## Critical radius and rate constant from a focusing size distribution

### Problem

A model memory oxide contains spherical semiconductor nanocrystals that grow at constant temperature from dissolved excess semiconductor. A source within the oxide holds the dissolved concentration far from the particles constant. No particles nucleate, dissolve completely or coalesce during the interval considered. The mean radius $R_m$ and the standard deviation $\sigma$ of the radii are read at three times. The readings below are made up for this exercise and rounded as data are.

| Reading | Time (s) | $R_m$ (nm) | $\sigma$ (nm) |
|---|---:|---:|---:|
| 1 | 0 | 2.50 | 0.150 |
| m | 30 | 3.31 | 0.133 |
| 2 | 60 | 4.02 | 0.116 |

Each mean radius has a standard uncertainty $u_R$ of 0.01 nm, and each $\sigma$ has a relative standard uncertainty $u_s$ of 0.02. These errors are independent and include rounding. The times are taken as free of error.

1. Decide between diffusion control and interface control.
2. Infer the critical radius $R^*$ and the rate constant of growth from readings 1 and 2, with their uncertainties.
3. Decide whether the distribution was focusing from the start, and test the result on reading m.

### Growth laws

Let $\Omega$ be the volume per semiconductor atom in a particle, $D$ the diffusivity of the dissolved atoms, $\gamma$ the isotropic interface energy and $c_e$ the concentration in equilibrium with a flat interface. For a dilute ideal solution and $R\gg\ell$, the Gibbs–Thomson relation is

$$c_R=c_e\left(1+\frac{\ell}{R}\right),\qquad \ell=\frac{2\gamma\Omega}{k_BT}.$$

The far concentration $\bar c$ defines the critical radius through $\bar c=c_e(1+\ell/R^*)$. A particle of radius $R^*$ neither grows nor shrinks, and a constant $\bar c$ makes $R^*$ constant.

Under diffusion control the concentration at the particle surface is $c_R$. If the particles are far apart compared with their radii and the diffusion field is quasi-steady, the flux into a particle is $D(\bar c-c_R)/R$. Hence

$$\frac{dR}{dt}=f(R)=\frac{A}{R}\left(\frac1{R^*}-\frac1R\right),\qquad A=\Omega Dc_e\ell .$$

Under interface control the concentration at the surface is $\bar c$, and the attachment flux is $\kappa(\bar c-c_R)$ with a constant coefficient $\kappa$. Then

$$\frac{dR}{dt}=k\left(\frac1{R^*}-\frac1R\right),\qquad k=\Omega\kappa c_e\ell .$$

### Evolution of the width

Write the radius of one particle as $R=R_m+\delta$. For a narrow distribution, terms of second order in $\delta$ are dropped. The mean then obeys $dR_m/dt=f(R_m)$, and each deviation obeys $d\delta/dt=f'(R_m)\,\delta$. All deviations are multiplied by the same factor, so $\sigma$ follows the same equation:

$$\frac{d\sigma}{dt}=f'(R_m)\,\sigma .$$

For diffusion control, differentiation of $f$ gives

$$\frac{d\sigma}{dt}=\frac{A\sigma}{R_m^2}\left(\frac{2}{R_m}-\frac1{R^*}\right).$$

The distribution narrows when $R_m>2R^*$. This is the size focusing criterion.

For interface control the same step gives

$$\frac{d\sigma}{dt}=\frac{k\sigma}{R_m^2}>0 .$$

The absolute width rises. The relative width obeys

$$\frac{d}{dt}\ln\frac{\sigma}{R_m}=\frac{k}{R_m^2}\left(2-\frac{R_m}{R^*}\right),$$

so $\sigma/R_m$ can fall, and does so when $R_m>2R^*$.

### Choice of mechanism

Between readings 1 and 2 the width falls. The logarithm $\ln(\sigma_1/\sigma_2)$ is 0.257, with standard uncertainty $\sqrt2\,u_s$, which is 0.028. The fall amounts to 9.1 standard uncertainties. Interface control requires a rise, so of the two laws the data select diffusion control.

### Inversion for the critical radius

Division of the width equation by the growth law removes time:

$$\frac{d\ln\sigma}{dR_m}=\frac{f'(R_m)}{f(R_m)} .$$

With $R^*$ constant this integrates to $\sigma\propto f(R_m)$, or

$$\sigma\propto\frac{R_m-R^*}{R_m^2}.$$

For $R_m>R^*$ this function has its maximum at $R_m=2R^*$, in agreement with the criterion. For $R_m\gg R^*$ it becomes $\sigma\propto1/R_m$.

Define a ratio that contains measured quantities alone:

$$Q=\frac{\sigma_2R_2^2}{\sigma_1R_1^2}=\frac{R_2-R^*}{R_1-R^*}.$$

The last equality is linear in $R^*$ after multiplication by $R_1-R^*$, and its solution is

$$R^*=\frac{QR_1-R_2}{Q-1}.$$

The data give $Q$ = 2.000 and $R^*$ = 0.979 nm.

### Inversion for the rate constant

Let $\tau$ be the time between readings 1 and 2. Integration of the growth law gives

$$\tau=\frac{R^*}{A}\int_{R_1}^{R_2}\frac{R^2}{R-R^*}\,dR=\frac{R^*S}{A}.$$

Since $R^2/(R-R^*)=R+R^*+R^{*2}/(R-R^*)$, the integral is

$$S=\frac{R_2^2-R_1^2}{2}+R^*(R_2-R_1)+R^{*2}\ln Q .$$

Therefore $A=R^*S/\tau$. The data give $S$ = 7.11 nm² and $A$ = 0.116 nm³/s. The growth law contains $\Omega$, $D$, $c_e$ and $\ell$ through $A$ and $R^*$, so these readings do not separate $D$ from $c_e$.

### Errors in the critical radius

Take the logarithm of the relation between $Q$ and $R^*$, and differentiate with respect to all readings. Collecting the terms in $dR^*$ gives

$$dR^*=\Lambda\left[\frac{d\sigma_2}{\sigma_2}-\frac{d\sigma_1}{\sigma_1}+b_2\,dR_2-b_1\,dR_1\right],$$

with

$$\Lambda=\frac{(R_1-R^*)(R_2-R^*)}{R_2-R_1},\qquad b_i=\frac{2}{R_i}-\frac{1}{R_i-R^*}=\frac{R_i-2R^*}{R_i(R_i-R^*)}.$$

The coefficient $b_i$ vanishes at $R_i=2R^*$, because there $\sigma$ is stationary with respect to the mean radius. For independent errors, linear propagation gives

$$u(R^*)=\Lambda\sqrt{2u_s^2+(b_1^2+b_2^2)u_R^2}.$$

Here $\Lambda$ is 3.04 nm, and $u(R^*)$ is 0.086 nm. The two width readings contribute a fraction 0.994 of the variance.

When $R^*\ll R_1$, $\Lambda$ tends to $R_1R_2/(R_2-R_1)$, which does not depend on $R^*$. At fixed radii and reading errors, the relative error of $R^*$ then grows as $1/R^*$.

### Errors in the rate constant

An error in $R^*$ enters $A$ through

$$\frac{\partial A}{\partial R^*}=\frac{J}{\tau},\qquad J=\int_{R_1}^{R_2}\frac{R^3}{(R-R^*)^2}\,dR .$$

With $y_i=R_i-R^*$, the substitution $R=y+R^*$ gives

$$J=\frac{y_2^2-y_1^2}{2}+3R^*(y_2-y_1)+3R^{*2}\ln\frac{y_2}{y_1}+R^{*3}\left(\frac1{y_1}-\frac1{y_2}\right).$$

The radii also enter as limits of the integral $S$. Define

$$g=\frac{J\Lambda}{R^*S},\qquad e_i=\frac{R_i^2}{(R_i-R^*)S}.$$

Inserting $dR^*$ combines both paths:

$$\frac{dA}{A}=g\left(\frac{d\sigma_2}{\sigma_2}-\frac{d\sigma_1}{\sigma_1}\right)+(gb_2+e_2)\,dR_2-(gb_1+e_1)\,dR_1 .$$

The relative standard uncertainty is thus

$$\frac{u(A)}{A}=\sqrt{2g^2u_s^2+\left[(gb_1+e_1)^2+(gb_2+e_2)^2\right]u_R^2}.$$

The amplification factor $g$ is 4.47. The relative uncertainty of $A$ is 0.13, which gives $u(A)$ = 0.015 nm³/s.

### Was the distribution focusing from the start?

The margin at reading 1 is $M=R_1-2R^*$. Its error contains $dR_1$ both directly and through $R^*$:

$$u(M)=\sqrt{8\Lambda^2u_s^2+\left[(1+2\Lambda b_1)^2+4\Lambda^2b_2^2\right]u_R^2}.$$

The data give $M$ = 0.541 nm and $u(M)$ = 0.17 nm. The margin is positive by 3.1 standard uncertainties. At the inferred parameters the initial rate $d\sigma/dt$ is −6.16 × 10⁻⁴ nm/s. The mean radius increases while $R^*$ stays constant, so the criterion remains fulfilled up to reading 2.

### Test on reading m

Reading m was not used in the inversion. With $t_m$ the time of this reading, the equation

$$\int_{R_1}^{R}\frac{R'^2}{R'-R^*}\,dR'=\frac{A\,t_m}{R^*}$$

predicts a mean radius of 3.310 nm, against the measured 3.31 nm. At the measured radius $R_m$ of this reading, the width relation

$$\sigma=\sigma_1\frac{R_1^2}{R_m^2}\,\frac{R_m-R^*}{R_1-R^*}$$

predicts 0.131 nm, against the measured 0.133 nm. Both differences are smaller than the uncertainty of reading m alone. The errors of the predictions, which come from readings 1 and 2, are independent of that uncertainty except for the shared radius in the width relation. The width reading itself is independent of its prediction, so both residuals lie within one standard uncertainty.

The plot below shows the width $\sigma$ against the mean radius for both growth laws, with $R^*$ fixed at 0.979 nm and both curves drawn through reading 1. The curve for diffusion control has its maximum at $2R^*$ and then falls, passing close to reading m, while the curve for interface control rises away from the later readings.

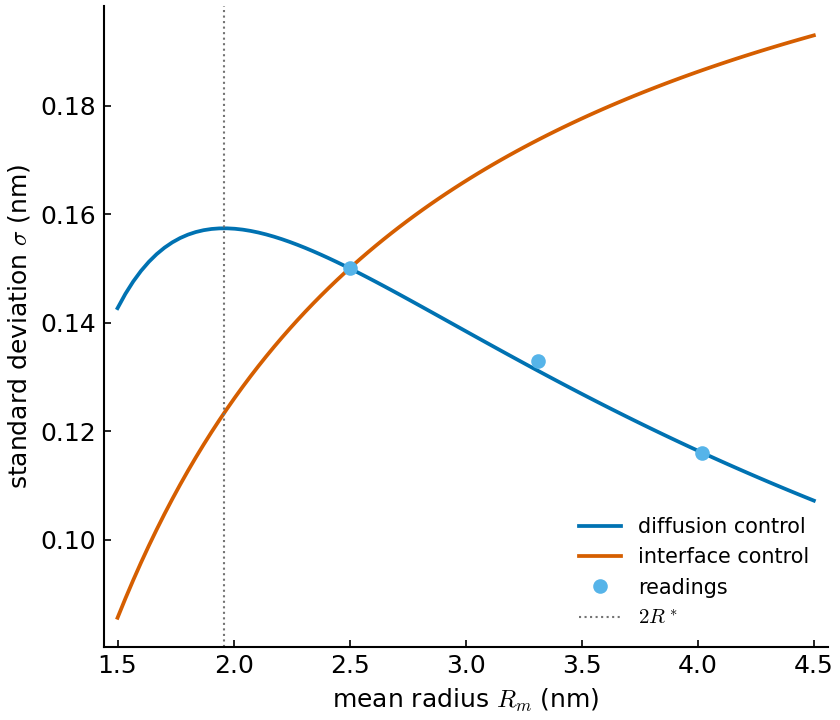

The narrow-distribution premise can be tested with two particles that start at $R_1\pm\sigma_1$ and follow the full growth law with the inferred parameters. After the time $\tau$, half their separation is 0.1161 nm, while the linear theory gives 0.116 nm. The relative difference is smaller than $u_s$. The midpoint of the two radii differs from $R_2$ by less than $u_R$.

### Result

The readings select diffusion control, with

- $R^*$ = 0.98 nm, standard uncertainty 0.09 nm;
- $A$ = 0.116 nm³/s, standard uncertainty 0.015 nm³/s.

The initial ratio $R_1/R^*$ is 2.55, above the focusing threshold of 2. These values hold for narrow distributions of well-separated spheres, quasi-steady diffusion and a constant far concentration.